**Premises and conventions.** Units $\hbar=c=m=1$, with $m$ the electron mass; $e>0$, the electron has charge $-e$, and $e^2=4\pi\alpha$. The nucleus is a fixed point charge $Ze$, and $a=Z\alpha<1$. The Dirac Hamiltonian is
$$H=\boldsymbol\alpha\cdot\mathbf p+\beta+V,\qquad V=-a/r .$$
Only the part of the vacuum charge density that is of order $a^3$ in the nuclear field is kept, and its action on the bound electron is taken to first order in $\alpha$. In each partial wave the frequency integral is done first, and the partial waves are then summed.

**Claim.** For a state $nl$ this density shifts the energy, at leading order in $a$, by
$$\Delta E=\frac{\alpha}{\pi}\frac{(Z\alpha)^6}{n^3}\,m\left[\frac{19}{45}-\frac{\pi^2}{27}\right]\delta_{l0}.$$
With $A_{60}$ defined as the coefficient of $\frac{\alpha}{\pi}\frac{(Z\alpha)^6}{n^3}m$, the bracket is the Wichmann-Kroll contribution to $A_{60}$.

## 1. The shift as a second moment

The filled negative-energy states, symmetrised between electron and positron, give
$$\rho(\mathbf r)=\frac e2\Big[\sum_{E>0}|\psi_E|^2-\sum_{E<0}|\psi_E|^2\Big],\qquad \operatorname{sign}H=\frac1\pi\int_{-\infty}^{\infty}\frac{d\omega}{H-i\omega},$$
with symmetric limits in $\omega$. Hence, for a radial weight $f$,
$$\int\rho f\,d^3r=\frac e{2\pi}\int d\omega\;T_f(i\omega),\qquad T_f(z)=\mathrm{Tr}\,\frac{f}{H-z}. \tag{1}$$

*Total charge.* Give the nucleus a small radius $b$, so that $V$ is bounded. For $f=1$ the integrand in each partial wave is a total derivative of $\ln\det(H-i\omega)$. The $a^3$ part of this logarithm vanishes as $|\omega|\to\infty$, so the total charge of order $a^3$ is zero. As $b\to0$, the charge at $r\sim b$ becomes a point charge at the origin. It enters the total charge but not the second moment, which can therefore be computed with $V=-a/r$.

*Potential.* With zero total charge, the Fourier transform of $\rho$ starts as $-q^2M_2/6$, where $M_2=\int r^2\rho\,d^3r$. The potential is $\tilde\phi=\tilde\rho/q^2$, so the electron's potential energy $U=-e\phi$ obeys
$$\int U\,d^3r=\frac{e\,M_2}{6}. \tag{2}$$

## 2. Squared Dirac operator

Let $W=z-V=z+a/r$ and $X=i\boldsymbol\alpha\cdot\hat{\mathbf r}$, so $X^2=-1$. With $\Pi\!\!\!/=\gamma^0W-\boldsymbol\gamma\cdot\mathbf p$ one has $\Pi\!\!\!/-1=-\gamma^0(H-z)$ and
$$1-\Pi\!\!\!/^2=h=p^2+1-z^2-\frac{2za}{r}-\frac{a^2+aX}{r^2}.$$
A change $\delta V=f$ gives $\delta\Pi\!\!\!/=-\gamma^0f$ and $\delta h=2Wf-f'X$. Since $(\Pi\!\!\!/-1)^{-1}=-(\Pi\!\!\!/+1)h^{-1}$, since traces of an odd number of $\gamma$ matrices vanish, and since $\Pi\!\!\!/$ commutes with $h$,
$$T_f=\tfrac12\mathrm{Tr}\,[h^{-1}\delta h]=\mathrm{Tr}\big[h^{-1}(Wf-\tfrac12f'X)\big]. \tag{3}$$

For $j=k-\frac12$, $k=1,2,\dots$, the operator $X$ couples $l=k-1$ and $l=k$. In this pair
$$\Lambda=\mathbf L^2-a^2-aX=\begin{pmatrix}k^2-k-a^2&-a\\ a&k^2+k-a^2\end{pmatrix},\qquad X=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$
Its eigenvalues are $\gamma^2\pm\gamma$ with $\gamma=\sqrt{k^2-a^2}$. They equal $\lambda(\lambda+1)$ with $\lambda_+=\gamma$ and $\lambda_-=\gamma-1$. The projectors are $\pm(\Lambda-\gamma^2\pm\gamma)/2\gamma$, so the weight of $X$ is $\mathrm{tr}(XP_\pm)=\pm a/\gamma$. Each eigenvalue occurs $4k$ times: $2k$ values of $m_j$, and two such pairs in a four-spinor.

For $f=r^s$, with $g_\lambda$ the radial Green's function,
$$T_s=\sum_k4k\sum_\pm\Big\{z\langle r^s\rangle_\pm+a\Big(1\mp\frac{s}{2\gamma}\Big)\langle r^{s-1}\rangle_\pm\Big\},\quad\langle r^p\rangle_\pm=\int_0^\infty r^pg_{\lambda_\pm}(r,r)\,dr. \tag{4}$$

## 3. Why $s\to2$ may be taken in each partial wave

At fixed $\omega$ and $k$ the $a^3$ integrand falls as $r^{s-3}$. I therefore take $s=2-\epsilon$ with $\epsilon\to0^+$.

The function $g_{\lambda_\pm}(r,r)$ has an expansion in derivatives of $Q_\pm=1+(k^2\pm\gamma)/r^2-W^2$, starting with $\frac12Q_\pm^{-1/2}$. The sum over $\pm$ in (4) is even in $\gamma$ and so contains $\gamma^2=k^2-a^2$. Under the $\omega$ integral, the shift $i\omega\to i\omega-a/r$ removes $a$ from undifferentiated $W$. At order $a^3$ no end term remains, since the Taylor coefficient is an integral of a third $\omega$ derivative. The surviving powers of $a$ come from $W'=-a/r^2$ and higher derivatives, from $af'/r^2$, and from $a^2/r^4$. Each power of $a$ thus carries at least $r^{-2}$.

- At fixed $k$ and large $r$, the $a^3$ radial integrand after the $\omega$ integral is $O(r^{s-6})$, so it converges at $s=2$.
- At large $k$, setting $r=kx$ gives a partial-wave moment $O(k^{s-5})$. With the factor $4k$ the sum converges uniformly for $s$ up to 2.

The limit $\epsilon\to0$ may be taken term by term, after the $\omega$ integral.

## 4. Radial moments

Put $c=\sqrt{1-z^2}$ (from here on $c$ denotes this root), $y=2cr$, $\nu=az/c$ and $\sigma=2\lambda+1$. Then $g_\lambda(r,r)=d(y)/2c$ and $\langle r^p\rangle=(2c)^{-p-2}N_p$, where $N_p=\int_0^\infty y^pd\,dy$ is continued analytically in $p$. As a product of two solutions of the radial equation, $d$ obeys
$$d'''-4ud'-2u'd=0,\qquad u=\frac{\lambda(\lambda+1)}{y^2}-\frac\nu y+\frac14 .$$
Multiplying by $y^{p+1}$ and integrating by parts gives
$$(p+1)N_p=2(2p+1)\nu N_{p-1}-p(\sigma^2-p^2)N_{p-2}. \tag{5}$$

*Starting value.* With a wall at $y=Y$, the determinant of the radial operator is proportional to the regular solution
$$\varphi(Y)\sim\frac{\Gamma(2\lambda+2)}{\Gamma(\lambda+1-\nu)}\,e^{Y/2}Y^{-\nu}.$$
Its $\nu$ derivative gives $\int^Yd\,dy/y=-\partial_\nu\ln\varphi=\ln Y-\psi(\lambda+1-\nu)$, up to terms that vanish as $Y\to\infty$; here $\psi$ is the digamma function. As $d\to1$ at large $y$, the power $y^{-1-\epsilon}$ replaces $\ln Y$ by $1/\epsilon$:
$$N_{-1-\epsilon}=P+O(\epsilon),\qquad P=\frac1\epsilon-\psi(\lambda+1-\nu).$$
At small $y$, $d\simeq y/\sigma$, so $N_{-2-\epsilon}=-1/(\sigma\epsilon)+O(1)$.

Now apply (5) at $p=-\epsilon,\ 1-\epsilon,\ 2-\epsilon$, keeping the products of $1/\epsilon$ with the $\epsilon$ in the coefficients. Up to $O(\epsilon)$,
$$N_{-\epsilon}=2\nu(P-1)-\sigma,$$
$$N_{1-\epsilon}=P\big[6\nu^2-\tfrac12(\sigma^2-1)\big]-7\nu^2-3\nu\sigma+\tfrac14(\sigma^2-1)-1,$$
$$N_{2-\epsilon}=P\,[20\nu^3-3\nu\sigma^2+7\nu]-\tfrac{74}3\nu^3-10\sigma\nu^2+\tfrac52\nu\sigma^2-\tfrac{95}6\nu+\tfrac23\sigma(\sigma^2-4).$$

## 5. The coefficient of $a^3$

Let $t=z/c$, so $\nu=at$ and $z=tc$. The curly bracket of (4), summed over $\pm$, becomes
$$(2c)^{-3+\epsilon}\sum_\pm\Big\{\frac t2N_{2-\epsilon}+a\Big(1\mp\frac{1-\epsilon/2}{\gamma}\Big)N_{1-\epsilon}\Big\},\qquad\sigma_\pm=2\gamma\pm1. \tag{6}$$
Terms odd in $t$ are odd in $\omega$ and integrate to zero. The $\epsilon/2$ in the weight, multiplied by the pole, gives $-2a$, which has no $a^3$ part.

*Terms with $P$.* The coefficients of $P$ in (6), summed over $\pm$, are
$$4a\big[(1+t^2)-k^2(1+3t^2)+a^2(1+t^2)(1+5t^2)\big].$$
For the digamma functions use $\psi(\gamma+1-\nu)=\psi(\gamma-\nu)+1/(\gamma-\nu)$ and $\gamma=k-a^2/2k+\dots$. The even part of $\psi(\gamma-\nu)$ at order $a^2$ is $\frac12t^2\psi''(k)-\psi'(k)/2k$. The extra term $1/(\gamma-\nu)$, multiplied by the upper-sign coefficient of $P$, gives at order $a^3$
$$-\frac{4t^4+7t^2+1}{k}+\frac{6t^2(1+t^2)}{k^2}-\frac{(1+t^2)(1+2t^2)}{k^3}.$$

*Terms without $P$.* They give $-\frac{74}3t^4-10t^2$ from $N_{2-\epsilon}$ and $-14t^2-2$ from $N_{1-\epsilon}$.

With $(2c)^\epsilon/\epsilon=1/\epsilon+\ln2c+O(\epsilon)$, the $a^3$ coefficient of (6), without the factor $(2c)^{-3}$, is $4(1+t^2)(1+5t^2)/\epsilon+R_k$, where
$$\begin{aligned}R_k={}&4(1+t^2)(1+5t^2)\,[\ln2c-\psi(k)]-\tfrac{74}3t^4-24t^2-2\\&-4\big[(1+t^2)-k^2(1+3t^2)\big]\Big[\tfrac12t^2\psi''(k)-\frac{\psi'(k)}{2k}\Big]\\&-\frac{4t^4+7t^2+1}{k}+\frac{6t^2(1+t^2)}{k^2}-\frac{(1+t^2)(1+2t^2)}{k^3}.\end{aligned}$$

## 6. Frequency integral

For $z=i\omega$ let $u=\omega/\sqrt{1+\omega^2}$, now an integration variable. Then $t^2=-u^2$, $c^{-2}=1-u^2$ and $d\omega\,(2c)^{-3}=du/8$, with $-1<u<1$.

*Pole.* Since $(1-u^2)(1-5u^2)=\frac{d}{du}\big[u(1-u^2)^2\big]$, the coefficient of $1/\epsilon$ integrates to zero. The term with $\psi(k)$ vanishes in the same way.

*Logarithm.* Integration by parts gives
$$4\int_{-1}^1(1-u^2)(1-5u^2)\ln2c\,du=-4\int_{-1}^1u^2(1-u^2)\,du=-\frac{16}{15}.$$

*Polynomials.* The constant group $-\frac{74}3t^4-24t^2-2$ gives $\frac{32}{15}$. The remaining terms follow from $\int_{-1}^1u^{2j}du=2/(2j+1)$. The sum is
$$J_k=\int_{-1}^1R_k\,du=\frac{16}{15}+\frac{8}{15}(1+2k^2)\psi''(k)+\frac{8}{3k}\psi'(k)+\frac{16}{15k}-\frac8{5k^2}-\frac4{5k^3}.$$

## 7. Sum over partial waves

Define
$$A_k=\sum_{n>k}\frac1{n^2}+\frac1{2k^2},\qquad B_k=\sum_{n>k}\frac1{n^3}+\frac1{2k^3}.$$
Then $\psi'(k)=A_k+1/2k^2$ and $\psi''(k)=-2B_k-1/k^3$. The odd inverse powers of $k$ cancel, and
$$kJ_k=\frac{16k}{15}-\frac{8}{5k}-\frac{16}{15}(k+2k^3)B_k+\frac83A_k .$$
Sum to $k=K$ and exchange the order of the double sums. With $H_K=\sum_{n\le K}1/n$ and up to terms that vanish as $K\to\infty$,
$$\sum_{k\le K}A_k=H_K-\frac{\pi^2}{12}+1,\qquad\sum_{k\le K}(k+2k^3)B_k=\frac{K(K+1)}2+H_K+\frac18 .$$
The terms in $K(K+1)$ cancel. So do those in $H_K$, since $-\frac85-\frac{16}{15}+\frac83=0$. What remains is
$$\sum_{k=1}^\infty kJ_k=-\frac2{15}+\frac83-\frac{2\pi^2}9=6\left[\frac{19}{45}-\frac{\pi^2}{27}\right]. \tag{7}$$

How quickly do the contributions of the partial waves fall off? The points show the terms $kJ_k$ of (7) for $k=1$ to 10, and the line shows their leading form at large $k$, $16/(45k^3)$. The first term alone supplies 80 % of the full sum, and the later terms approach the line from below.

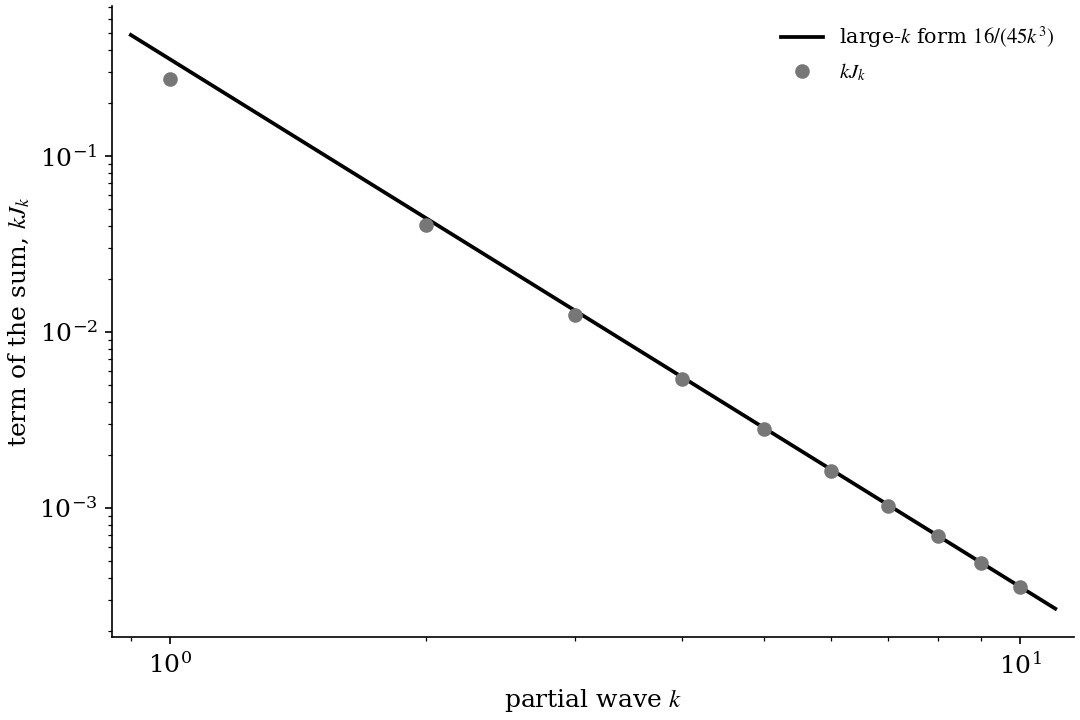

## 8. Energy shift

From (1), with the factor $\frac18$ of the frequency integral and the multiplicity $4k$,
$$M_2=\frac{e}{2\pi}\,\frac{a^3}{8}\sum_k4kJ_k=\frac{3e\,a^3}{2\pi}\left[\frac{19}{45}-\frac{\pi^2}{27}\right].$$
Equation (2) and $e^2=4\pi\alpha$ then give
$$\int U\,d^3r=\alpha a^3\left[\frac{19}{45}-\frac{\pi^2}{27}\right].$$

The potential $U$ extends over lengths of order 1, the bound state over lengths of order $1/a$. By Section 3, the $a^3$ radial charge density, summed over $k$, is $O(r^{-4})$ at large $r$, so $\int|U|\,d^3r$ converges. For an S state $|\psi(\mathbf r)|^2\le|\psi(0)|^2$, and the ratio of the two tends to 1 at fixed $r$ as $a\to0$. At leading order in $a$, $U$ therefore acts as a contact potential:
$$\Delta E=|\psi(0)|^2\int U\,d^3r,\qquad|\psi_{nS}(0)|^2=\frac{a^3}{\pi n^3}.$$
For $l>0$, $|\psi|^2/a^3\to0$ at fixed $r$, and there is no shift at this order. Relativistic corrections to $\psi$ carry further powers of $a$. Restoring $m$,
$$\boxed{\Delta E=\frac\alpha\pi\,\frac{(Z\alpha)^6}{n^3}\,m\left[\frac{19}{45}-\frac{\pi^2}{27}\right]\delta_{l0}}$$

## 9. Numerical illustration: hydrogen 1S

The coefficient is
$$A_{60}^{\rm WK}=\frac{19}{45}-\frac{\pi^2}{27},$$
with the value 0.05668. For $Z=$ 1 and $n=$ 1, with the rest energy of the electron in place of $m$ and a fixed nucleus, the shift is
$\Delta E=$ 1.02 × 10⁻¹¹ eV.
Divided by Planck's constant, this is a frequency of 2.46 kHz. The sign is positive: this contribution raises the 1S level.